Separation of p² into radial and centrifugal parts: the 4f barrier in Ba⁺

Conventions and model

A spinless, nonrelativistic particle of mass μ moves in a central potential, with H = p²/(2μ) + V(r). The Cartesian components obey [x_j, p_k] = iħδ_jk, with p = −iħ∇ and L = r × p. In r·p and r × p the symbol r is the position vector; elsewhere it is the length of that vector. Repeated indices are summed, operators act on everything to their right, and operator identities are understood on smooth functions at r > 0. The derivative along the position vector gives

r·p = −iħ r ∂_r.   (1)

States are written ψ = R(r)Y_lm(θ, φ), with L²Y_lm = ħ²l(l+1)Y_lm. Since L acts on the angles, it commutes with ∂_r and with functions of r.

We model Ba⁺ as one electron outside a spherical core. The core consists of a fixed nucleus of charge number Z_n = 56 and 54 electrons, so its net charge number is Z_c = 2, and μ is the electron mass. With a₀ the Bohr radius and Ry = ħ²/(2μa₀²) the Rydberg energy, we take

V(r) = −2 Ry a₀ Z(r)/r,
Z(r) = Z_c + (Z_n − Z_c)/[η(exp(r/d) − 1) + 1].   (2)

The effective charge Z(r) falls from Z_n at the nucleus to Z_c far away. The screening length d = 0.9 a₀ and the shape parameter η = 5 are assumed, and the numbers that follow belong to this model, not to the real ion. We call (2) the screened core, and the simpler case Z(r) = Z_c the point core. In either case the 4f state is the lowest, nodeless state with l = 3.

A wrong attempt

The derivation in this section is wrong, and its equations carry the letter W.

For ordinary vectors, |r × p|² = r²p² − (r·p)². Take this over as an operator identity:

L² = r²p² − (r·p)².   (W1)

By (1), (r·p)² = −ħ²(r²∂_r² + r∂_r). Solving for p² by multiplying from the left with 1/r² gives

p² = −ħ²[∂_r² + (1/r)∂_r] + L²/r².   (W2)

The radial equation becomes

−(ħ²/2μ)(R″ + R′/r) + [ħ²l(l+1)/(2μr²) + V]R = ER.   (W3)

To remove the first derivative put R = w/√r, for which R″ + R′/r = [w″ + w/(4r²)]/√r. Then

−(ħ²/2μ)w″ + {ħ²[l(l+1) − 1/4]/(2μr²) + V}w = Ew.   (W4)

This has the form of a one-dimensional Schrödinger equation, and it assigns to the 4f electron a centrifugal term with coefficient 12 − 1/4.

For the point core, try the nodeless function R = r^s exp(−κr). It satisfies

R″ + R′/r = [s²/r² − κ(2s + 1)/r + κ²]R.

Matching the powers of r in (W3) gives s = √(l(l+1)) and κ = Z_c/[(s + 1/2)a₀], and hence

E = −Z_c² Ry/[√(l(l+1)) + 1/2]².   (W5)

The wrong answer for the 4f state of the point core is thus a level at −3.463 eV, with a radial function that starts as r^s, s = 3.464.

The symptom

A proposed identity can be tested on a function for which both sides are computable in Cartesian coordinates. Take f = xyz. With L_z = −iħ(x∂_y − y∂_x),

L_z f = −iħ(x² − y²)z,   L_z² f = 4ħ²f.

The function is symmetric in x, y and z, so L_x² and L_y² give the same result, and L²f = 12ħ²f. It is therefore an l = 3 function. It is linear in each coordinate, so p²f = 0. It is homogeneous of degree 3, so r·p f = −3iħf and (r·p)²f = −9ħ²f. Applied to f, (W1) asserts that

12ħ²f = 9ħ²f,

which is false. The same defect appears in the exponent s: the function f solves the free equation at zero energy with a radial factor r³, whereas (W3) demands the power √12.

The energies give a second symptom. For any normalised ψ of finite kinetic energy, with n the radial unit vector,

0 ≤ ∫|∇ψ + (Z_c/a₀)nψ|² d³r = ∫|∇ψ|² d³r − (2Z_c/a₀)⟨1/r⟩ + Z_c²/a₀².

Here the cross term has been integrated by parts, using ∇·n = 2/r. Multiplication by Ry a₀² turns the inequality into ⟨H⟩ ≥ −Z_c² Ry for the point core. Yet (W5) with l = 0 gives −4Z_c² Ry, a level below the lower bound of the Hamiltonian.

The faulty line

The error is in (W1); each later line follows correctly from it. Contracting the two Levi-Civita symbols in L² = (r × p)·(r × p), with the order of the factors kept, gives

L² = x_j p_k x_j p_k − x_j p_k x_k p_j.   (3)

To reach (W1) from (3), one must move momenta past coordinates as if they commuted. Each such exchange produces a commutator, and the commutators do not cancel. The test function shows what to expect: the missing operator must give 3ħ²f when it acts on f, as iħ r·p does.

The mended derivation

In the first term of (3), use p_k x_j = x_j p_k − iħδ_jk:

x_j p_k x_j p_k = r²p² − iħ r·p.   (4)

In the second term the summed product is p_k x_k = x_k p_k − 3iħ, the 3 being the number of dimensions. Hence

x_j p_k x_k p_j = x_j x_k p_k p_j − 3iħ r·p.

The product with both coordinates on the left differs from (r·p)², because

(r·p)² = x_j p_j x_k p_k = x_j x_k p_j p_k − iħ r·p.

Momenta commute among themselves, so these two relations combine to

x_j p_k x_k p_j = (r·p)² − 2iħ r·p.   (5)

Subtracting (5) from (4) gives the operator identity

L² = r²p² − (r·p)² + iħ r·p.   (6)

On f = xyz it reads 12ħ² = 0 + 9ħ² + 3ħ², as required. In D dimensions, with L² defined by (3), the same steps with D in place of 3 give the ordering term (D − 2)iħ r·p. It vanishes for D = 2. The wrong attempt therefore joined the radial operator of a plane to the angular eigenvalues of three-dimensional space.

By (1), the ordering term is iħ r·p = ħ²r∂_r. It doubles the coefficient of the first derivative in (W2):

p² = −ħ²[∂_r² + (2/r)∂_r] + L²/r².   (7)

Define the radial momentum by

p_r = −iħ(1/r)∂_r r = −iħ(∂_r + 1/r).   (8)

It obeys [r, p_r] = iħ. In its square the inner factors r and 1/r cancel, leaving

p_r² = −ħ²(1/r)∂_r² r = −ħ²[∂_r² + (2/r)∂_r].

Comparison with (7) gives the separation

p² = p_r² + L²/r².   (9)

Now put u = rR. The norm becomes ∫|R|²r² dr = ∫|u|² dr, with both integrals from 0 to ∞. By (8), p_r acts on u as −iħ d/dr. The Schrödinger equation reduces to

−(ħ²/2μ)u″ + [ħ²l(l+1)/(2μr²) + V]u = Eu.   (10)

For the potentials used here, which diverge as 1/r, the two solutions behave at the origin as r^(l+1) and r^(−l). For l ≥ 1 the second is not square integrable. For l = 0 it makes R proportional to 1/r, and ∇²(1/r) = −4πδ³(r) then supplies a delta function that no other term cancels. Thus u starts as r^(l+1) and u(0) = 0. For an f state R starts as r³, in agreement with the test function.

For the point core, substitution of u = r^(l+1) exp(−κr) in (10) gives

κ = Z_c/[(l + 1)a₀],   E = −Z_c² Ry/(l + 1)².   (11)

At l = 0 this level coincides with the lower bound found above, so the second symptom has also gone.

The radial momentum is symmetric but not self-adjoint

Let u₁ and u₂ be absolutely continuous and, together with their first derivatives, square integrable on the half-line. Such functions vanish at infinity, and integration by parts gives

⟨u₁|p_r u₂⟩ − ⟨p_r u₁|u₂⟩ = −iħ∫(u₁*u₂)′ dr = iħ u₁*(0)u₂(0).   (12)

On the domain defined by u(0) = 0 the right side vanishes, so p_r is symmetric. However, u₂(0) = 0 makes it vanish whatever the value of u₁(0). The adjoint p_r† therefore acts as −iħ d/dr with no condition at the origin. Its domain is larger than that of p_r, and p_r is not self-adjoint.

To see whether the domain can be extended, solve p_r†u = ±iħκu for a fixed κ > 0. The upper sign gives exp(−κr), which is square integrable. The lower sign gives exp(+κr), which is not. The deficiency indices are 1 and 0, and by von Neumann's theorem a symmetric operator with unequal indices has no self-adjoint extension. Equations (9) and (10) are unaffected, since their derivation used p_r as a differential expression and did not assume self-adjointness.

The size of the error for the 4f electron

Equations (10) and (W4) are both one-dimensional problems with an effective potential

U(r) = ħ²C/(2μr²) + V(r).   (13)

The correct coefficient is C = l(l+1), and the wrong one is smaller by 1/4. With the subscript W marking the wrong quantities,

U_W − U = −ħ²/(8μr²).   (14)

For l = 3 the slip removes 1/48 of the centrifugal term, or 2.08 percent, at every radius.

For the screened core, solving dU/dr = 0 gives an inner minimum and an outer minimum with a maximum between them. We define the barrier height B as the value of U at this maximum minus its value at the outer minimum. Energies are measured from the ionisation limit.

Quantity | Correct | Wrong
Radius of inner minimum (a₀) | 0.430 | 0.407
U at inner minimum (eV) | -84.7 | -104.2
Radius of maximum (a₀) | 2.46 | 2.62
U at maximum (eV) | -3.34 | -3.86
Radius of outer minimum (a₀) | 5.55 | 5.35
U at outer minimum (eV) | -4.62 | -4.73
Barrier height B (eV) | 1.28 | 0.87

The slip lowers the barrier by 0.41 eV, or 32 percent. This relative error is more than ten times that of C. At the maximum of the correct U, the centrifugal term is 27.1 eV and the attraction is −30.4 eV. The lost 1/48 of the former amounts to 0.56 eV, while the loss at the outer minimum is 0.11 eV.

The effective potential (13) of the screened core is plotted against r with the correct and the wrong coefficient, for l = 3, d = 0.9 a₀ and η = 5; the much deeper inner well lies to the left of the range shown. The gap between the curves grows inwards as 1/r², so the slip pulls the maximum down further than the outer minimum, and the barrier shrinks from 1.28 eV to 0.87 eV.

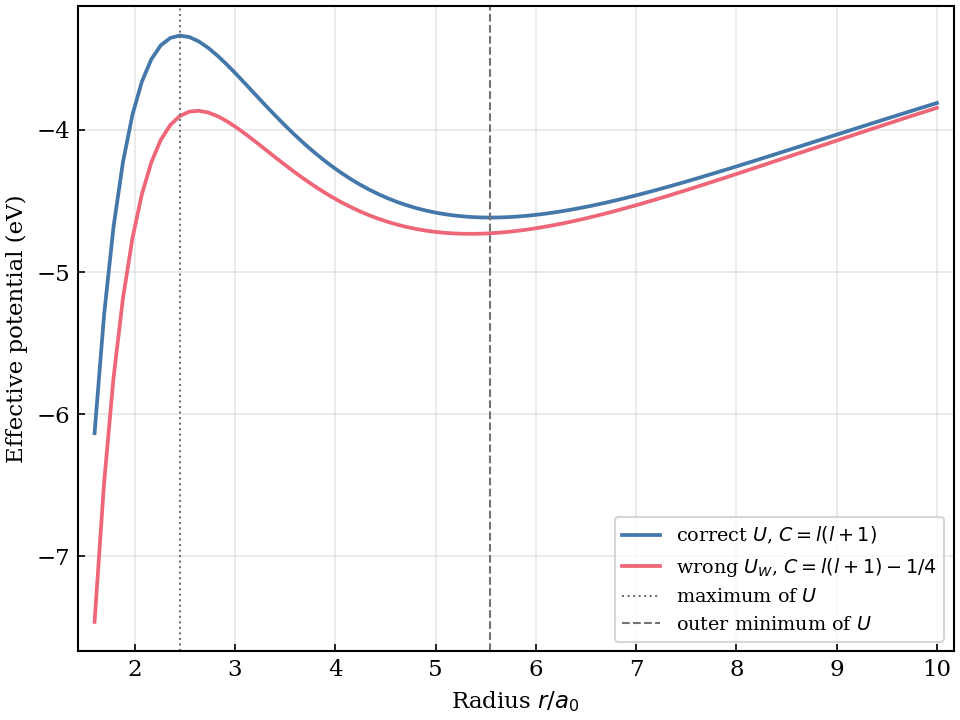

The shift of the level is bounded by the variational principle. Using the correct normalised 4f function u as a trial function in (W4) gives

E_W − E ≤ −(ħ²/8μ)⟨1/r²⟩.   (15)

The wrong level is therefore too deep, by at least an amount that grows with the weight of u at small radii.

For the point core, u is proportional to r⁴ exp[−r/(2a₀)], and ⟨1/r²⟩ = 1/(56a₀²). By (15) the level must drop by at least 60.7 meV. Equation (11) gives E = −3.401 eV, against −3.463 eV from (W5). The actual drop is 61.9 meV, or 1.8 percent of the binding energy.

For the screened core, put ρ = r/a₀ = exp(t) and write u, or w, as √ρ χ(t). Both radial equations take the form

−d²χ/dt² + [C + 1/4 − 2ρZ(r)]χ = (E/Ry)ρ²χ.   (16)

We diagonalise (16) in a basis of sinc functions on a uniform grid in t. With Z(r) = Z_c this procedure reproduces (11) and (W5), and a finer, wider grid confirms the levels of the screened core. The correct 4f level is E = -4.82 eV.

The Hellmann–Feynman theorem gives ⟨1/r²⟩ = (2μ/ħ²)∂E/∂C = 0.60/a₀², larger than for the point core. By (15) the slip must now lower the level by at least 2.0 eV. Diagonalisation with the wrong coefficient gives E_W = -7.82 eV. In the screened model of Ba⁺, the loss of iħ r·p thus overbinds the 4f electron by 3.00 eV, or 62 percent of its binding energy.